RECOVERING THE MEAN SQUARE RADIUS OF H⁻ FROM BIASED ESTIMATORS

1. The readings

Two trial functions, Ψ₁ and Ψ₂, are used for the ground state of H⁻. The observable is A = (r₁² + r₂²)/2, the mean square distance of the two electrons from a fixed nucleus. Every value of A is in units of a₀², the squared Bohr radius. For each trial function there are three readings, made for this exercise and rounded as data are:

Trial function 1: variational V₁ = 9.82, mixed M₁ = 10.41, survival weight W₁ = 0.9175
Trial function 2: variational V₂ = 10.62, mixed M₂ = 11.14, survival weight W₂ = 0.9780

Each V and M has the standard error σ = 0.01, each W the standard error σ_W = 0.0005. These errors include rounding and are taken as independent. The task is to find the ground-state value A₀ and the parameters that describe what is wrong with the trial functions.

Let Φ₀ be the normalised ground state, with energy E₀, the lowest and nondegenerate eigenvalue of the Hamiltonian H. All functions are real, and AΨ is normalisable for both trial functions. In atomic units the readings estimate

V = ⟨Ψ|A|Ψ⟩ / ⟨Ψ|Ψ⟩
M = ⟨Φ₀|A|Ψ⟩ / ⟨Φ₀|Ψ⟩
W = limit for τ → ∞ of ⟨Ψ|exp(−τ(H − E₀))|Ψ⟩ / ⟨Ψ|Ψ⟩

Variational Monte Carlo samples Ψ² and gives V. Diffusion Monte Carlo with Ψ as guiding function samples Φ₀Ψ and gives M. The survival weight W is the mean weight left after a long projection that starts from Ψ².

2. The model

The scale of Ψ cancels in all three ratios, so we may set ⟨Φ₀|Ψ⟩ = 1. Then

Ψᵢ = Φ₀ + εᵢ χ, with ⟨χ|χ⟩ = 1 and ⟨Φ₀|χ⟩ = 0.

The premise of the model is that both trial functions share the same error function χ and differ in its amplitude ε. Besides the two amplitudes there are three unknown numbers:

A₀ = ⟨Φ₀|A|Φ₀⟩, a = ⟨Φ₀|A|χ⟩, B = ⟨χ|A|χ⟩.

Stop and predict: five unknowns face six readings. What can the sixth reading do?

It can test the model. Five readings fix the parameters up to the relative sign of the two amplitudes, and for either choice of sign the model predicts the sixth.

3. From parameters to readings

Start with the mixed estimator. Its denominator is 1, and its numerator is ⟨Φ₀|A|Φ₀⟩ + ε⟨Φ₀|A|χ⟩. Hence

M = A₀ + εa.   (1)

No higher power of ε appears. In the variational estimator the error function stands on both sides of A, and the norm is 1 + ε²:

V = (A₀ + 2εa + ε²B) / (1 + ε²).   (2)

For the survival weight, the projection leaves Φ₀ unchanged and keeps χ orthogonal to it. The numerator is therefore 1 + ε²⟨χ|exp(−τ(H − E₀))|χ⟩. All of χ belongs to the spectrum above E₀, so the second term tends to zero, and

W = 1 / (1 + ε²).   (3)

Stop and predict: expand (2) to second order in ε. Which combination of M and V has no first-order error?

The expansion is

V = A₀ + 2εa + ε²(B − A₀) + O(ε³).

The first-order error of V is twice that of M. It cancels in the linear extrapolation

X = 2M − V = A₀ − ε²(B − A₀) + O(ε³).   (4)

It also cancels in the ratio extrapolation R = M²/V, since A₀ > 0. To see what is left, write

R − A₀ = (M² − A₀V)/V.

The second-order part of the numerator is ε²a² − ε²A₀(B − A₀), its lower orders vanish, and V tends to A₀. Thus

R = A₀ − ε²(B − A₀ − a²/A₀) + O(ε³).   (5)

The second-order coefficients of the two extrapolations differ by a²/A₀. If Φ₀ were an eigenstate of A, then a = A₀⟨Φ₀|χ⟩ = 0, and (1) would give M = A₀ for every ε.

4. From readings to parameters

Stop and predict: which reading gives the amplitude without any knowledge of A?

The survival weight does. Equation (3) gives |ε| = √(1/W − 1), so

|ε₁| = 0.300
|ε₂| = 0.150

The sign of χ is free, and we use it to make ε₁ positive. The sign of ε₂ is then still open. Try the positive sign first.

By (1), the mixed readings lie on a straight line in ε. Its slope is a and its intercept is A₀. With D = ε₁ − ε₂,

a = (M₁ − M₂)/D = −4.87
A₀ = (ε₁M₂ − ε₂M₁)/D = 11.87

Equation (2) for trial function 1 now yields B. Since 2ε₁a = 2M₁ − 2A₀,

B = [(1 + ε₁²)V₁ − 2M₁ + A₀] / ε₁² = 19.5.

5. Ruling out the other sign

If ε₂ were negative, the same line would have the intercept

A₀′ = (|ε₁|M₂ + |ε₂|M₁)/(|ε₁| + |ε₂|) = 10.90.

Stop and predict: A is nowhere negative. What inequality links M, V, W and A₀?

Because A ≥ 0, its square root exists, and the Cauchy–Schwarz inequality applies to √A Φ₀ and √A Ψ:

⟨Φ₀|A|Ψ⟩² ≤ ⟨Φ₀|A|Φ₀⟩ ⟨Ψ|A|Ψ⟩.

With ⟨Φ₀|Ψ⟩ = 1 and ⟨Ψ|Ψ⟩ = 1/W this reads M² ≤ A₀V/W, or

A₀ ≥ W M²/V.   (6)

The bound does not use the premise of a common χ. For trial function 2 it is 11.43. The intercept A₀′ lies below it by 0.53, while the standard error of that difference, propagated from the readings, is 0.018. The negative sign is rejected. The intercept for the positive sign satisfies the bounds from both trial functions.

6. Using the sixth reading

The reading V₂ has served only to choose the sign of ε₂; it does not appear in the formulas for A₀, a and B. Equation (2) predicts it as

P = W₂(2M₂ − A₀ + ε₂²B) = 10.61.

The difference is V₂ − P = 0.010.

Stop and predict: should this difference be compared with σ alone?

No. P inherits errors from the other five readings. The standard error of a function f of independent readings dₖ is, to first order,

σ_f² = Σₖ (∂f/∂dₖ)² σₖ².   (7)

Applied to V₂ − P, with all dependence on each reading collected before squaring, this gives 0.014. The difference is smaller than its standard error, so the six readings agree with the one constraint that the model places on them.

7. How the errors reach A₀ and a

Begin with the amplitudes. Differentiating ε² = 1/W − 1 gives 2ε δε = −δW/W², hence

σ_ε = σ_W/(2εW²).

The same error in W therefore matters more when ε is small. The values are 9.9 × 10⁻⁴ for ε₁ and 0.0017 for ε₂.

Next, differentiate (1):

δMᵢ = δA₀ + εᵢ δa + a δεᵢ.

Stop and predict: can the error in εᵢ be treated as if it were an error in Mᵢ?

Yes. Define ηᵢ = δMᵢ − a δεᵢ. Then ηᵢ = δA₀ + εᵢ δa, which has the form of a straight line through two points. Its solution is

δa = (η₁ − η₂)/D
δA₀ = (ε₁η₂ − ε₂η₁)/D

The errors η₁ and η₂ are independent, with variances sᵢ² = σ² + a²σ_εᵢ². Therefore

σ_a = √(s₁² + s₂²)/D = 0.11
σ_A₀ = √(ε₁²s₂² + ε₂²s₁²)/D = 0.028

The separate contributions to σ_A₀ are

from M₂: ε₁σ/D = 0.020
from W₂: |a|ε₁σ_ε₂/D = 0.017
from M₁: ε₂σ/D = 0.010
from W₁: |a|ε₂σ_ε₁/D = 0.0048

They add in squares. The denominator D shows why two trial functions of nearly equal amplitude would determine A₀ poorly: for fixed reading errors and fixed a, σ_A₀ grows as 1/D when the amplitudes approach a common nonzero value.

8. How the errors reach B

Stop and predict: B was computed from A₀, and A₀ from M₁. May the errors of A₀ and M₁ be added in squares?

They may not, because they are correlated. Differentiate the equation for B and insert δA₀ before squaring:

ε₁² δB = (1 + ε₁²) δV₁ − (2 + ε₂/D) δM₁ + (ε₁/D) δM₂ − [2ε₁(B − V₁) − aε₂/D] δε₁ − (aε₁/D) δε₂.

Now each term contains one independent error. Squaring the terms and adding them gives

σ_B² = { [(1 + ε₁²)² + (2 + ε₂/D)² + (ε₁/D)²] σ² + [2ε₁(B − V₁) − aε₂/D]² σ_ε₁² + (aε₁/D)² σ_ε₂² } / ε₁⁴.

The factor 1/ε₁⁴ enlarges the variance, since ε₁ is less than 1. The inferred parameters are

A₀ = 11.87 ± 0.03
a = -4.87 ± 0.11
B = 19.5 ± 0.5

All three are in units of a₀², and they belong to the made-up data.

9. What the parameters say about the estimators

With ε > 0, the negative a makes both mixed readings smaller than A₀. Its magnitude exceeds five standard errors, so these data exclude a = 0, the value that an eigenstate of A would require.

Stop and predict: B is larger than A₀. On which side of A₀ will the linear extrapolation fall?

Equation (4) puts it below A₀ at second order. The deviations from the inferred A₀ are as follows.

Trial function 1: variational -2.05, mixed -1.46, linear extrapolation -0.87, ratio extrapolation -0.84
Trial function 2: variational -1.25, mixed -0.73, linear extrapolation -0.21, ratio extrapolation -0.19

To compare the orders, define an apparent order p as the logarithm of the ratio of the two deviations, divided by ln(ε₁/ε₂). A pure power εⁿ gives p = n. The table gives

variational: p = 0.71
mixed: p = 1, because A₀ was found as the intercept of (1)
linear extrapolation: p = 2.05
ratio extrapolation: p = 2.18

Stop and predict: the variational error is of first order. Why is its apparent order below 1?

Its first-order term 2εa is negative, while its second-order term ε²(B − A₀) is positive. The second term cancels a larger fraction of the first at the larger amplitude. The ratio of the two deviations is thereby reduced, and p with it.

For the linear extrapolation, the remainder can be kept in full. Inserting (1) and (2) in 2M − V gives

X − A₀ = −ε²(B − A₀ − 2εa)/(1 + ε²).   (8)

For trial function 2 the leading term −ε₂²(B − A₀) is -0.17, and (8) gives -0.20. The negative a adds to the deficit through the term 2ε³a.

How do the variational, mixed and linearly extrapolated estimates approach A₀ as the amplitude ε shrinks? The curves follow from (1), (2) and X = 2M − V, with A₀ = 11.87, a = -4.87 and B = 19.5 held fixed, all in units of a₀²; the points are the readings of V and M. For ε > 0 all three curves lie below A₀, but X leaves it with zero slope and stays closest to it over the plotted range.

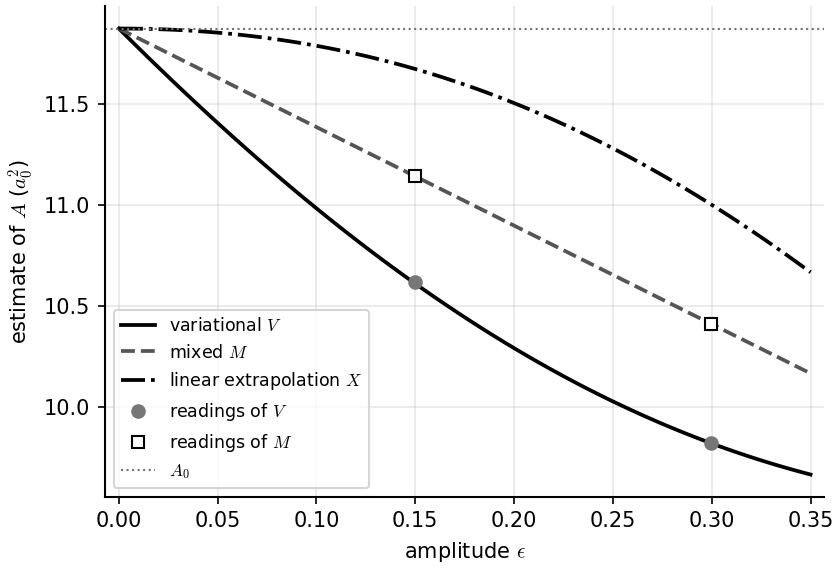

The statistical error of X₂ = 2M₂ − V₂ is √5 σ = 0.022. It contains no information about the remaining bias. The difference X₂ − A₀ is -0.21, with a standard error of 0.02 after all shared errors are collected by (7). In these data the linear extrapolation has a bias that its own error bar does not show.

10. A last prediction

The error of A₀ is to be reduced by a longer run. One choice halves σ for the mixed readings, the other halves σ_W. The remaining errors and the central values stay the same. Which choice helps A₀ more?

Use the formula for σ_A₀ with the changed variances. Halving the errors of M₁ and M₂ gives 0.021. Halving those of W₁ and W₂ gives 0.024. The longer run should go to the mixed readings. A longer variational run would leave σ_A₀ unchanged, since neither V₁ nor V₂ enters the intercept.